\section*{Uniform meshes and nested adaptive panels for broadened Green functions}

Momenta $k$ are dimensionless: wave vector times lattice constant. One period has length $2\pi$, and $\langle\cdots\rangle_k$ is the average over it. Frequencies are written as energies, and $z=\omega+i\eta$ with $\eta>0$ is the argument of a retarded Green function. The hopping $t$ is positive. The cost of a method is its number of integrand evaluations.

\subsection*{Problem 1: the mesh sum of a chain}

A chain has the band $e_k=-2t\cos k$. Find the exact Green function $G(z)=\langle 1/(z-e_k)\rangle_k$ and its $N$-point sum $G_N(z)$ on the mesh $k_j=2\pi j/N$, $j=0,\dots,N-1$.

\paragraph{Solution.} Define $x$ by
\begin{equation}
x+\frac1x=-\frac zt ,\qquad |x|<1 .
\end{equation}
The two roots of this quadratic equation have product 1. Neither lies on the unit circle, because $|x|=1$ would make $z$ real. One root therefore lies inside the circle, and it is $x$. With $u=e^{ik}$ the denominator factorises:
\begin{equation}
z+2t\cos k=-\frac tx\,(1-xu)(1-x/u).
\end{equation}
Multiplying two geometric series and collecting equal powers of $u$ gives
\begin{equation}
\frac1{z+2t\cos k}=-\frac{x}{t(1-x^2)}\sum_{m=-\infty}^{\infty}x^{|m|}u^m .
\end{equation}
The average over the period keeps the term $m=0$:
\begin{equation}
G(z)=\frac{1}{t(x-1/x)}=\frac1{\sqrt{z^2-4t^2}} .
\end{equation}
The root is the branch that approaches $z$ at large $|z|$. The mesh average of $u^m$ is 1 if $N$ divides $m$ and 0 otherwise. The sum thus keeps $m=0,\pm N,\pm2N,\dots$, and
\begin{equation}
G_N(z)=G(z)\Bigl(1+2\sum_{l=1}^{\infty}x^{lN}\Bigr)=G(z)\,\frac{1+x^N}{1-x^N}.
\end{equation}

\subsection*{Problem 2: the mesh that a given broadening demands}

Find the $N$ for which the relative error of $G_N$ is at most $\varepsilon<1$. Evaluate it at the band centre for an assumed hopping $t=0.4$ eV, an assumed broadening $\eta=1$ meV and $\varepsilon=0.001$.

\paragraph{Solution.} Write $x=e^{iq}$ with $q=q_0+i\kappa$ and $\kappa>0$. Then $z=-2t\cos q$, which separates into
\begin{equation}
\omega=-2t\cos q_0\cosh\kappa,\qquad \eta=2t\sin q_0\sinh\kappa .
\end{equation}
The poles of the integrand lie at $k=\pm q$, so $\kappa$ is their distance from the real axis, and $|x|=e^{-\kappa}$. For fixed $|\omega|<2t$ and $\eta\to0$,
\begin{equation}
\kappa\to\frac{\eta}{\sqrt{4t^2-\omega^2}}=\frac{\eta}{v},
\end{equation}
where $v=|de_k/dk|$ is taken at $e_k=\omega$. Since $\sin q_0\le1$, every frequency obeys
\begin{equation}
\kappa\ge\kappa_0,\qquad \sinh\kappa_0=\frac{\eta}{2t},
\end{equation}
with equality at $\omega=0$.

Problem 1 gives $G_N/G-1=2x^N/(1-x^N)$. The modulus of $1-x^N$ lies between $1-|x|^N$ and $1+|x|^N$, hence
\begin{equation}
\frac{2}{e^{N\kappa}+1}\le\left|\frac{G_N}{G}-1\right|\le\frac{2}{e^{N\kappa}-1}.
\end{equation}
The upper bound shows that $N\ge\ln(1+2/\varepsilon)/\kappa$ suffices. The lower bound shows that $N\ge\ln(2/\varepsilon-1)/\kappa$ is necessary. At fixed $\varepsilon$ and fixed $|\omega|<2t$ the cost therefore grows as $v/\eta$.

At the band centre of the model chain, $\kappa_0=0.00125$, and $N=6082$ points suffice. A mesh of 200 points gives 8.04 times the exact value there.

\subsection*{Problem 3: dyadic Gauss panels}

Start with one panel that covers the period. Bisect each panel of half-length $h$ that has a singularity of the integrand closer than $h$, and accept the others. Distances are taken in the complex $k$ plane, with periodic images included. Apply a $p$-point Gauss--Legendre rule to each accepted panel. Bound the error and the cost for the chain.

\paragraph{Solution.} \emph{Accuracy of one panel.} Scale the panel to $[-1,1]$. Consider the ellipse with foci $\pm1$ and semi-axes $5/4$ and $3/4$, which is the Bernstein ellipse with parameter $\rho=2$. Each of its points lies within $3/4$ of the panel. An accepted panel has its singularities at distance 1 or more, so they stay at least $1/4$ away from the ellipse and outside it. If the integrand is bounded by $M$ on the ellipse, its Chebyshev coefficients obey $|a_n|\le2M\,2^{-n}$ for $n\ge1$.

The Gauss rule integrates polynomials of degree below $2p$ exactly, and its positive weights sum to 2. The integral and the rule can each change by at most twice the maximum of the remaining series. Back on the original scale the panel error is at most
\begin{equation}
4h\sum_{n=2p}^{\infty}2M\,2^{-n}=16\,hM\,4^{-p}.
\end{equation}

\emph{Size of the integrand.} Because $z=-2t\cos q$,
\begin{equation}
\frac{1}{z+2t\cos k}=-\frac{1}{4t\sin q}\left[\cot\frac{k-q}2-\cot\frac{k+q}2\right].
\end{equation}
A cotangent of half the distance to a pole is bounded by a constant times $1+1/r$, where $r$ is the distance to the nearest image of that pole. Here $r\ge h/4$ and $h\le\pi$, so $hM$ is at most a constant divided by $t|\sin q|$. Since $|G|=1/(2t|\sin q|)$, the relative error of the whole integral is at most a constant times $4^{-p}$ times the number of panels. The constant is independent of $\eta$.

\emph{Number of panels.} After $\ell$ bisections the half-length is $\pi/2^\ell$. A panel of this level is bisected if a pole is closer than that, which requires $\pi/2^\ell>\kappa$. This holds for
\begin{equation}
\Lambda=\lceil\log_2(\pi/\kappa)\rceil
\end{equation}
levels when $\kappa<\pi$. At each level, the real part of a pole must lie within half a panel length of the panel. At most two panels satisfy this for each pole. Two poles and $\Lambda$ levels give at most $4\Lambda$ bisections, and each bisection adds one panel:
\begin{equation}
n_{\rm panel}\le1+4\Lambda .
\end{equation}
At fixed $p$ the cost is $O(\log(v/\eta))$.

\emph{The model chain at $\omega=0$.} The real parts of the poles are $\pm\pi/2$. For the period $[-\pi,\pi]$ both are panel ends after two bisections. From then on four panels touch a pole position at each level, and the final number of panels is $4(\Lambda-1)$. With $\Lambda=12$ and $p=5$ this makes 220 evaluations, against 6082 on the uniform mesh. The panel sum deviates from the exact $G$ by 0.66 parts per million.

\subsection*{Problem 4: two nested loops}

A square lattice has $e_{\mathbf k}=-2t(\cos k_x+\cos k_y)$. Compare the costs of a uniform $N\times N$ mesh and of nested panel integration for $\langle1/(z-e_{\mathbf k})\rangle$.

\paragraph{Solution.} At fixed real $k_y$ the $k_x$ integral is the chain integral with $z$ replaced by
\begin{equation}
\zeta(k_y)=z+2t\cos k_y .
\end{equation}
Its imaginary part is still $\eta$, so the bound $\kappa\ge\kappa_0$ holds in every row.

\emph{Uniform mesh.} Choose $N\ge\ln(1+2/\varepsilon)/\kappa_0$. Replacing the $k_x$ integrals by sums changes each row by at most $\varepsilon|G(\zeta)|$. Replacing the $k_y$ integral by a sum is the same operation on chains along $y$, averaged over $k_x$. With $\bar g$ the period average and $\bar g_N$ the mesh average of $|G(\zeta)|$, the total error is at most $\varepsilon(\bar g+\bar g_N)$. This choice costs
\begin{equation}
N^2=O\bigl((t/\eta)^2\bigr)
\end{equation}
at fixed $\varepsilon$.

\emph{Nested panels.} The inner loop is Problem 3. The outer integrand is $G(\zeta(k_y))=1/\sqrt{\zeta^2-4t^2}$, whose singularities are the branch points $\zeta=\pm2t$. For $k_y=a+ib$ the imaginary part of this condition reads
\begin{equation}
2t\sin a\,\sinh b=\eta ,
\end{equation}
so that $|b|\ge\kappa_0$ again. There are four branch points per period. On the ellipse of an accepted panel, at least one of $|\zeta-2t|$ and $|\zeta+2t|$ is $2t$ or more. The other is a product of two sines and is bounded below by a constant times $th^2$. Hence $h|G|$ is at most a constant divided by $t$, and the panel error again carries the factor $4^{-p}$.

Both loops need a number of panels proportional to $\log(t/\eta)$ at most. Their product gives the cost
\begin{equation}
O\bigl(\log^2(t/\eta)\bigr)
\end{equation}
at fixed $p$. The counting extends to $d$ loops under two premises: each loop has a bounded number of singularities per period, all with $|{\rm Im}\,k|\ge\kappa_0$, and $h$ times the integrand stays bounded on the ellipses. The nested cost is then $O(\log^d(t/\eta))$, while a mesh with $N\propto t/\eta$ points per direction costs $O((t/\eta)^d)$.

\subsection*{Problem 5: the velocity-weighted product}

Conductivity needs two Green functions and the squared band slope $(2t\sin k)^2$. For $z_1\ne z_2$ off the real axis, evaluate
\begin{equation}
D(z_1,z_2)=\left\langle\frac{4t^2\sin^2k}{(z_1+2t\cos k)(z_2+2t\cos k)}\right\rangle_k .
\end{equation}

\paragraph{Solution.} Put $c=2t\cos k$. Then $4t^2\sin^2k=4t^2-c^2$, and polynomial division gives
\begin{equation}
\frac{4t^2-c^2}{z+c}=z-c+\frac{4t^2-z^2}{z+c}.
\end{equation}
The average of $c$ vanishes. With $G=1/\sqrt{z^2-4t^2}$ and the definition of $x$,
\begin{equation}
\left\langle\frac{4t^2\sin^2k}{z+2t\cos k}\right\rangle_k=z-\sqrt{z^2-4t^2}=-2t\,x(z).
\end{equation}
Partial fractions in $c$ then yield
\begin{equation}
D(z_1,z_2)=2t\,\frac{x(z_1)-x(z_2)}{z_1-z_2}.
\end{equation}
On a mesh with $N\ge2$ the average of $c$ vanishes too. The sum for one $z$ therefore differs from $-2tx$ by $-2x^N/[G(1-x^N)]$, with the same exponential factor as in Problem 2.

\subsection*{Problem 6: low-temperature optical conductivity of a metal film}

A model metal film has one conducting sheet with the square-lattice band of Problem 4 and two spin states. Its hopping and broadening are those of Problem 2, and its assumed chemical potential is $\mu=-0.3$ eV. Find the real sheet conductivity at photon energy $W=\hbar\Omega=4$ meV in the limit of zero temperature. Compare the costs of the two momentum integrations.

\paragraph{Solution.} The premises are a momentum-independent broadening $\eta$ and the Kubo formula without vertex corrections. The spectral function is $A(\mathbf k,E)=-\pi^{-1}\,{\rm Im}\,(E+i\eta-e_{\mathbf k})^{-1}$. At zero temperature the Fermi functions leave an energy window of width $W$:
\begin{equation}
{\rm Re}\,\sigma=\frac{2\pi e^2}{\hbar W}\int_{\mu-W}^{\mu}\!dE\,
\bigl\langle4t^2\sin^2k_x\,A(\mathbf k,E)\,A(\mathbf k,E+W)\bigr\rangle_{\mathbf k}.
\end{equation}

\emph{The inner loop in closed form.} For two complex numbers, ${\rm Im}\,g\,{\rm Im}\,g'=\frac12{\rm Re}(gg'^*-gg')$. With $z_1=E+2t\cos k_y+i\eta$ and $z_2=z_1+W$, the $k_x$ average is
\begin{equation}
\frac{1}{2\pi^2}\,{\rm Re}\,\bigl[D(z_1,z_2^*)-D(z_1,z_2)\bigr].
\end{equation}
The denominators in $D$ are $-W+2i\eta$ and $-W$, both independent of $E$. The energy integral thus acts on $x$ alone. An antiderivative of $x(z)$ is
\begin{equation}
X(z)=t\left(iq-\tfrac12e^{2iq}\right),\qquad z=-2t\cos q,
\end{equation}
because $dX/dq=2t\sin q\,e^{iq}=x\,dz/dq$. In the upper half plane $q_0$ runs from 0 to $\pi$, so $X$ is continuous there. Let $X_s=X(\mu+sW+2t\cos k_y+i\eta)$ for $s=-1,0,1$. The energy integral of $x(z_1)$ is $X_0-X_{-1}$, and that of $x(z_2)$ is $X_1-X_0$. Inserting them and using $x(z^*)=x(z)^*$ gives
\begin{equation}
{\rm Re}\,\sigma=\frac{4t\eta\,e^2}{\pi\hbar W(W^2+4\eta^2)}
\Bigl\langle{\rm Im}(X_1-X_{-1})-\frac{2\eta}{W}{\rm Re}(X_1+X_{-1}-2X_0)\Bigr\rangle_{k_y}.
\end{equation}

\emph{Value and limit.} The model film has ${\rm Re}\,\sigma=30.4\,e^2/\hbar$, or 7.40 mS. If $\eta$ and $W$ tend to zero at a fixed ratio, $X_1-X_{-1}\to2Wx$ and the second difference drops out. The result is the Drude form
\begin{equation}
{\rm Re}\,\sigma\to\frac{8t\eta\,e^2}{\pi\hbar(W^2+4\eta^2)}\,\langle{\rm Im}\,x\rangle_{k_y}.
\end{equation}
With ${\rm Im}\,x$ taken at $\eta\to0$, this form gives $30.4\,e^2/\hbar$. The two values agree within one percent.

\emph{Cost of numerical loops.} Now let both momentum loops be numerical, at one energy $E$ of the window. Partial fractions reduce the product of spectral functions to the single Green functions treated above. On the uniform mesh the exponential factor $2/(e^{N\kappa_0}-1)$ is held at or below $\varepsilon=0.001$, which fixes $N$.

For the nested panels, complex conjugate singularities share a real part and are bisected together. The inner integrand has two real parts for each of the energies $E$ and $E+W$, hence four. The outer integrand has four for each energy, hence eight. With $\Lambda_0=\lceil\log_2(\pi/\kappa_0)\rceil$ and two bisections per real part and level, the cost is at most
\begin{equation}
n_{\rm nested}=p^2(1+8\Lambda_0)(1+16\Lambda_0).
\end{equation}
The choice $p=5$ holds the factor $4^{-p}$ at or below $\varepsilon$. The following counts are for equal exponential factors. Prefactors of the errors are not included. The broadenings are assumed values.

\begin{center}
\begin{tabular}{ccc}
$\eta$ (meV) & $N^2$ (millions) & $n_{\rm nested}$ (millions)\\
\hline
10 & 0.371 & 0.210\\
1 & 37.0 & 0.468\\
0.1 & 3700 & 0.729
\end{tabular}
\end{center}

From the first row to the last, the uniform count grows by a factor of 9970 and the nested bound by a factor of 3.48. At the smallest broadening the uniform mesh takes 5070 times as many evaluations as the nested bound allows. The difference follows from the two scalings: the mesh resolves the distance $\kappa_0$ everywhere in the zone, while the panels reach it by successive halving near the singularities.

$\eta$ is varied in the plot of the uniform count $N^2$ and the nested bound $n_{\rm nested}$, with $t=0.4$ eV, $\varepsilon=0.001$ and $p=5$ held fixed. The curves cross near $\eta=13$ meV. Below this broadening the uniform count rises steeply above the nested bound, which grows only in small steps; above it the uniform mesh needs fewer evaluations than the bound allows.

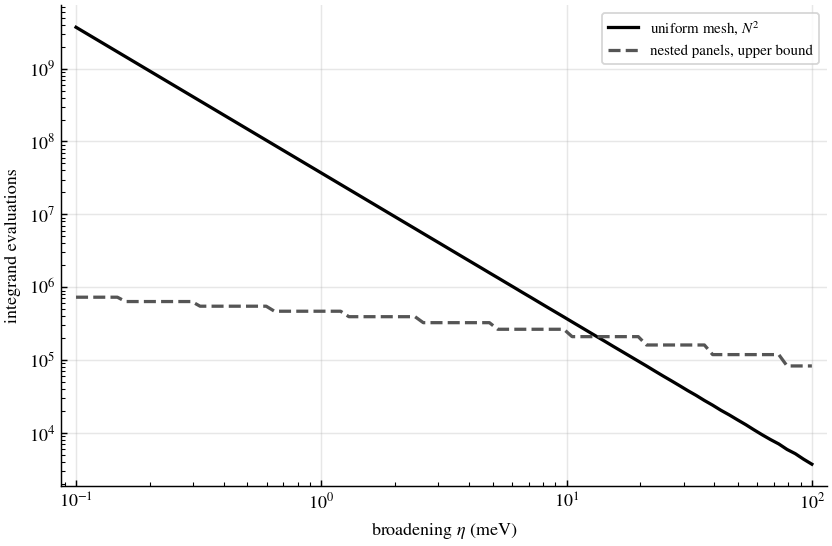

